Decay of a thermal grating in the gray Boltzmann equation: limits and scaling

Premises and conventions

An infinite, isotropic medium at temperature T₀ carries heat by phonons of one speed v and one relaxation time τ (a gray medium). Its heat capacity per volume is C, and the mean free path is Λ = vτ. Deviations from T₀ are treated to first order, so C, v and τ are constants.

Let μ be the cosine of the angle between a phonon's direction and the z axis, and let ⟨…⟩ be the average over −1 ≤ μ ≤ 1. The excess energy of the phonons moving in a given direction is written as a temperature θ(z, μ, t), so that the temperature rise is ⟨θ⟩. Collisions relax θ towards ⟨θ⟩ and thereby conserve energy:

∂θ/∂t + vμ ∂θ/∂z = (⟨θ⟩ − θ)/τ.   (1)

At t = 0 the medium holds a grating θ = ΔT cos qz in every direction, with period L = 2π/q. Its later amplitude A is defined by ⟨θ⟩ = ΔT A cos qz. The reference for comparison is Fourier's law with conductivity κ = CvΛ/3 and diffusivity D = κ/C = v²τ/3. It gives A = exp(−γ₀t) with γ₀ = Dq².

Question 1. What does dimensional analysis fix?

Solution. Equation (1) is linear and does not contain C, so A depends on q, v, τ and t. These four quantities involve two dimensions, length and time. By Buckingham's theorem they form two independent groups:

x = qΛ = 2πΛ/L,   u = t/τ.

The product s = xu = qvt is free of τ. Any rate that characterises the whole decay has the form G(x)/τ. A rate proportional to q² must therefore be a multiple of q²v²τ, and a rate independent of τ must be a multiple of qv.

With θ = ΔT Re[f exp(iqz)], equation (1) becomes

∂f/∂u + (1 + ixμ)f = A,   A = ⟨f⟩,   f = 1 at u = 0.   (2)

A is real, because reversing μ turns f into its complex conjugate.

Question 2. Find the isolated exponential mode and the range of x in which it exists.

Solution. Let Â(p) be the Laplace transform of A with respect to u, and put w = p + 1. By (2), the transform of f is (1 + Â)/(w + ixμ). Averaging over μ and solving for Â gives

Â = F/(1 − F),   F = ⟨1/(w + ixμ)⟩ = (1/x) arctan(x/w),   (3)

with the principal branch of the arctangent. F is analytic except on the cut w = ixy, −1 ≤ y ≤ 1. An isolated mode exp(−γt) is a pole of Â at p = −γτ, off the cut, and requires F = 1.

For w = a + ib with real a and b,

Im F = −(1/(4x)) ln{[a² + (b + x)²]/[a² + (b − x)²]}.

This vanishes only for b = 0, so a pole has real w. For w < 0, F is negative. For w > 0, F falls monotonically from π/(2x) to 0. Hence there is one pole if x < π/2 and none otherwise. Setting F = 1 gives w = x cot x, that is

γ = (1 − x cot x)/τ   for x < π/2.   (4)

The condition x < π/2 is the same as L > 4Λ. For π/2 < x < π, the value w = x cot x gives F = 1 − π/x instead of 1, so (4) describes no mode there.

Question 3. Find the weight of the mode and the rest of the response.

Solution. Since dF/dw = −1/(w² + x²), the residue of Â at the pole is w² + x², or

R = (x/sin x)².   (5)

On the right and left sides of the cut, the Sokhotski–Plemelj formula gives F = (±π − iY)/(2x), where Y = ln[(1 + y)/(1 − y)]. The value of Â on the right minus that on the left is therefore 4πx/[(2x + iY)² − π²]. Â stays bounded at the ends of the cut and vanishes at large |p|. Closing the inversion contour to the left gives

A = R exp(−γt) + B for x < π/2,   A = B for x > π/2,

B = 2x² exp(−u) ∫ exp(ixyu) dy/[(2x + iY)² − π²],   (6)

where y runs from −1 to 1. The term B is the ballistic continuum: a superposition of the free-flight frequencies qvy, each damped at the rate 1/τ. It is present on both sides of the threshold. For x ≠ π/2 the denominator has no zero on the path, so |B| ≤ K(x) exp(−u) with a finite K(x). Because A starts at 1, B starts at 1 − R below the threshold and at 1 above it.

Question 4. Derive the leading corrections for small x and for short times.

Solution. The series of the cotangent gives, with ζ the Riemann zeta function and the sum over n ≥ 1,

γτ = 2 Σ ζ(2n)(x/π)²ⁿ = x²/3 + x⁴/45 + 2x⁶/945 + …

Since γ₀τ = x²/3,

γ/γ₀ = 1 + x²/15 + O(x⁴),   R = 1 + x²/3 + O(x⁴).   (7)

Fourier's law is recovered as x → 0. Every coefficient of the series is positive, so γ exceeds γ₀ throughout the range of the mode. The ratio rises monotonically to 12/π² = 1.22 at the threshold. A small relative excess ε is reached at x ≈ √(15ε).

For the early response, expand 1/F = w + x²/(3w) + O(x⁴/w³). Then (3) gives Â = 1/p − x²/[3p²(p + 1)] + O(x⁴), where the remainder falls as p⁻⁵ at large p. Inversion at fixed u yields

A = 1 − (x²/3)[u − 1 + exp(−u)] + O(x⁴).   (8)

The remainder starts at order u⁴, so at any x the short-time expansion is

A = 1 − (qvt)²/6 + (qvt)² t/(18τ) + O(t⁴).

The initial slope is zero, whereas Fourier's law gives −γ₀. The first term that contains τ is cubic in t. For 1 ≪ u ≪ 1/x², equation (8) becomes A ≈ 1 − γ₀(t − τ), the Fourier decay delayed by one relaxation time. At small x the crossover from quadratic to linear fall thus lies at t of order τ.

Question 5. How does the mode disappear, and is A discontinuous there?

Solution. Put x = π/2 − δ with small δ > 0. Then x cot x = (π/2 − δ) tan δ, and

γτ = 1 − πδ/2 + δ² + O(δ³),   R = π²/4 − πδ + O(δ²).

The pole reaches the cut with the finite rate 1/τ and the finite weight π²/4.

The ratio of |B| to the mode term is at most (K/R) exp(−t/tₛ), with the separation time

tₛ = 1/(1/τ − γ) = τ/(x cot x).

This time tends to τ for small x and diverges as 2τ/(πδ) at the threshold. It equals the lifetime 1/γ when x cot x = 1/2, at x = 1.17. Beyond that value the mode decays faster than this bound on the relative size of the continuum does.

To examine continuity, integrate (2) in time and average over μ. With b₀(s) = (sin s)/s this gives

A(u) = exp(−u) b₀(xu) + ∫ exp(u′ − u) b₀(x(u − u′)) A(u′) du′,

where u′ runs from 0 to u. Iteration produces a series in the number n ≥ 0 of collisions:

A = exp(−u) Σ bₙ(s)/xⁿ,   bₙ₊₁(s) = ∫ b₀(s − s′) bₙ(s′) ds′,   (9)

where s′ runs from 0 to s. Since |b₀| ≤ 1, induction gives |bₙ| ≤ sⁿ/n!. The nth term of A is thus bounded by exp(−u)uⁿ/n! for every x. The series converges uniformly in x, and A is continuous in x at each fixed time. It follows that B jumps at the threshold by (π²/4) exp(−u), the amount that the mode carried.

Question 6. Derive the large-x limit and its first correction.

Solution. Hold s = qvt fixed and let x grow, so that u = s/x is small. The terms of (9) with n ≥ 2 sum to at most 1 − (1 + u) exp(−u) in magnitude, which is below u²/2.

To evaluate b₁, use 1/[s′(s − s′)] = [1/s′ + 1/(s − s′)]/s. The two parts contribute equally, and expanding sin(s − s′) gives

b₁(s) = [sin s Si(2s) − cos s Cin(2s)]/s.

Here Si(r) and Cin(r) are the integrals of (sin r′)/r′ and (1 − cos r′)/r′ from 0 to r. Expanding exp(−s/x) as well,

A = (sin s)/s + [b₁(s) − sin s]/x + O(1/x²).   (10)

The leading term is free flight. It is independent of τ and changes sign, first at s = π. There its slope is −1/π, while b₁(π) = Cin(2π)/π. Collisions therefore delay the first zero to s = π + Cin(2π)/x + O(1/x²), or

t₀ ≈ (L/(2v))[1 + Cin(2π)/(πx)],   Cin(2π) = 2.44.   (11)

Question 7. Construct a rate defined for all x, and give its scaling with each parameter.

Solution. Define Γ as the inverse of the area under A(t) from t = 0 to ∞. That area is τÂ(0), so (3) gives

Γ = (x/arctan x − 1)/τ.   (12)

By superposition, a steady isotropic heat source Q cos qz per volume sustains a temperature amplitude Q/(CΓ). Fourier's law gives Q/(κq²). The effective conductivity for steady periodic heating is therefore κₑ = κΓ/γ₀.

For small x, the series of the arctangent gives

Γ/γ₀ = 1 − 4x²/15 + O(x⁴).   (13)

A small relative deficit ε is reached at x ≈ √(15ε)/2, half the value found for γ. The opposite signs in (7) and (13) are consistent. The area under the mode term is R/γ = [1 + x²/3 − x²/15 + O(x⁴)]/γ₀, which equals 1/Γ to this order: the extra weight outweighs the faster decay.

The inequality Γ < γ₀ holds for every x > 0. It is equivalent to arctan x > 3x/(3 + x²). The two sides agree at x = 0, and their difference has the positive derivative 4x⁴/[(1 + x²)(3 + x²)²].

For large x, arctan x = π/2 − 1/x + O(1/x³) gives

Γ = 2qv/π − (1 − 4/π²)/τ + O(1/(xτ)).   (14)

Thus κₑ tends to CvL/π², which is independent of τ. The asymptotes γ₀ and 2qv/π cross at x = 6/π, or L = π²Λ/3.

Compared with its asymptotes γ₀ and 2qv/π, the rate Γ lies below both and bends smoothly from one to the other, as the figure shows with all rates in units of 1/τ, so that they depend on x alone. The mode rate γ instead rises above γ₀ and reaches 1/τ at x = π/2. Beyond this threshold there is no mode, and the flat part of that curve marks the damping rate 1/τ of the continuum.

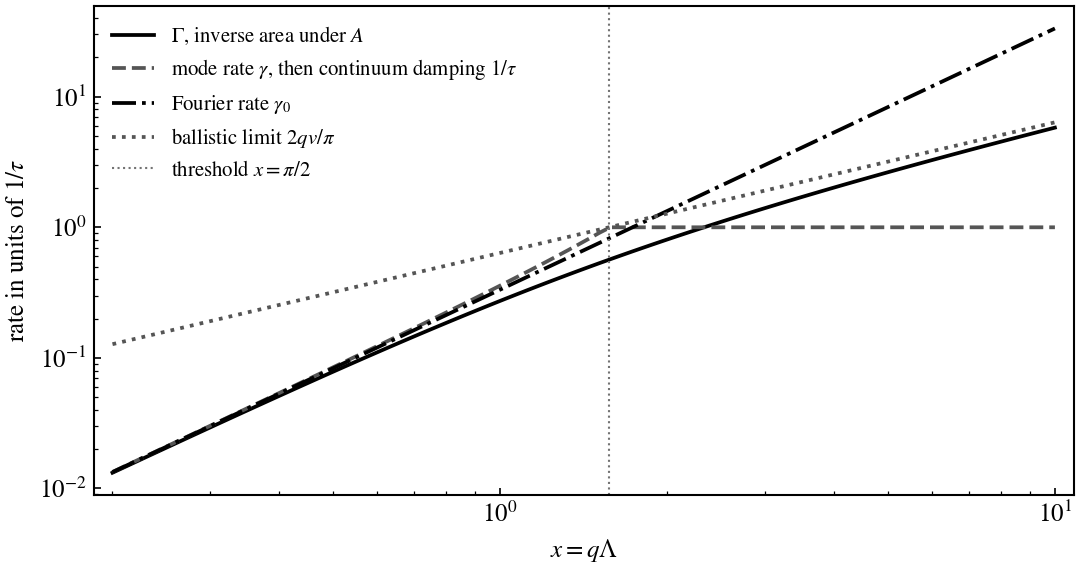

Let m = d ln(Γτ)/d ln x. Equations (13) and (14) give m ≈ 2 − 8x²/15 for small x and m ≈ 1 + (π/2 − 2/π)/x for large x. Varying one parameter at a time gives the following results.

Wave number: the local exponent of Γ is m, passing from q² to q. The mode exists for L > 4Λ.

Speed: the local exponent is again m, passing from v² to v. The mode exists for v < L/(4τ).

Relaxation time: the local exponent is m − 1, so Γ first grows in proportion to τ and then saturates. The mode exists for τ < L/(4v).

Heat capacity: γ and Γ do not depend on C, while κ and κₑ are proportional to it.

The saturation is monotonic. The ratio Γ/(qv) = 1/arctan x − 1/x has the derivative 1/x² − 1/[(1 + x²) arctan²x], which is positive because φ > sin φ for φ = arctan x. Likewise γ/(qv) = 1/x − cot x rises, by the series of Question 4, to 2/π at the threshold. Both rates therefore stay below 2qv/π, a bound that the Fourier rate exceeds for x > 6/π.

Question 8. Evaluate the results for a gray model of gallium arsenide at T₀ = 100 K.

Take the assumed parameters C = 1 MJ/(m³ K), v = 2000 m/s and τ = 150 ps. The temperature enters through these three values. All numbers below belong to this model and are not measured properties of the material.

Solution. The derived scales are Λ = 300 nm, κ = 200 W/(m K), D = 2 cm²/s and 1/τ = 6.67 ns⁻¹. Equations (4), (5) and (12) give the following values, with rates in ns⁻¹.

L (µm) | x | γ₀ | γ | R | Γ
20 | 0.0942 | 0.01974 | 0.01975 | 1.003 | 0.01969
5 | 0.377 | 0.3158 | 0.3189 | 1.049 | 0.3047
2 | 0.942 | 1.97 | 2.10 | 1.36 | 1.65
1.5 | 1.26 | 3.51 | 3.94 | 1.75 | 2.66
1 | 1.88 | 7.90 | no mode | no mode | 4.94
0.2 | 9.42 | 197 | no mode | no mode | 36.2

For a tolerance ε = 0.01, the crossovers follow in order of decreasing period. The first two are roots of the full expressions (12) and (4).

Criterion | x | L (µm)
Γ = (1 − ε)γ₀ | 0.196 | 9.64
γ = (1 + ε)γ₀ | 0.385 | 4.90
tₛ = 1/γ | 1.17 | 1.62
Mode reaches the cut | 1.57 | 1.20
Asymptotes of Γ cross | 1.91 | 0.987

The leading-order estimates for the first two rows are x = 0.194 and x = 0.387.

At L = 5 µm the mode is faster than the Fourier rate by 0.960 %, against 0.947 % from (7). At this period the mode would be lost if τ were raised to 625 ps.

At L = 0.2 µm the two terms of (14) give Γ ≈ 36.0 ns⁻¹, against 36.2 ns⁻¹ from (12). The effective conductivity is 36.7 W/(m K), lower than κ by a factor of 5.45. In free flight the grating would first reverse its sign at 50 ps, and the first-order collision correction (11) moves this time to 54.1 ps.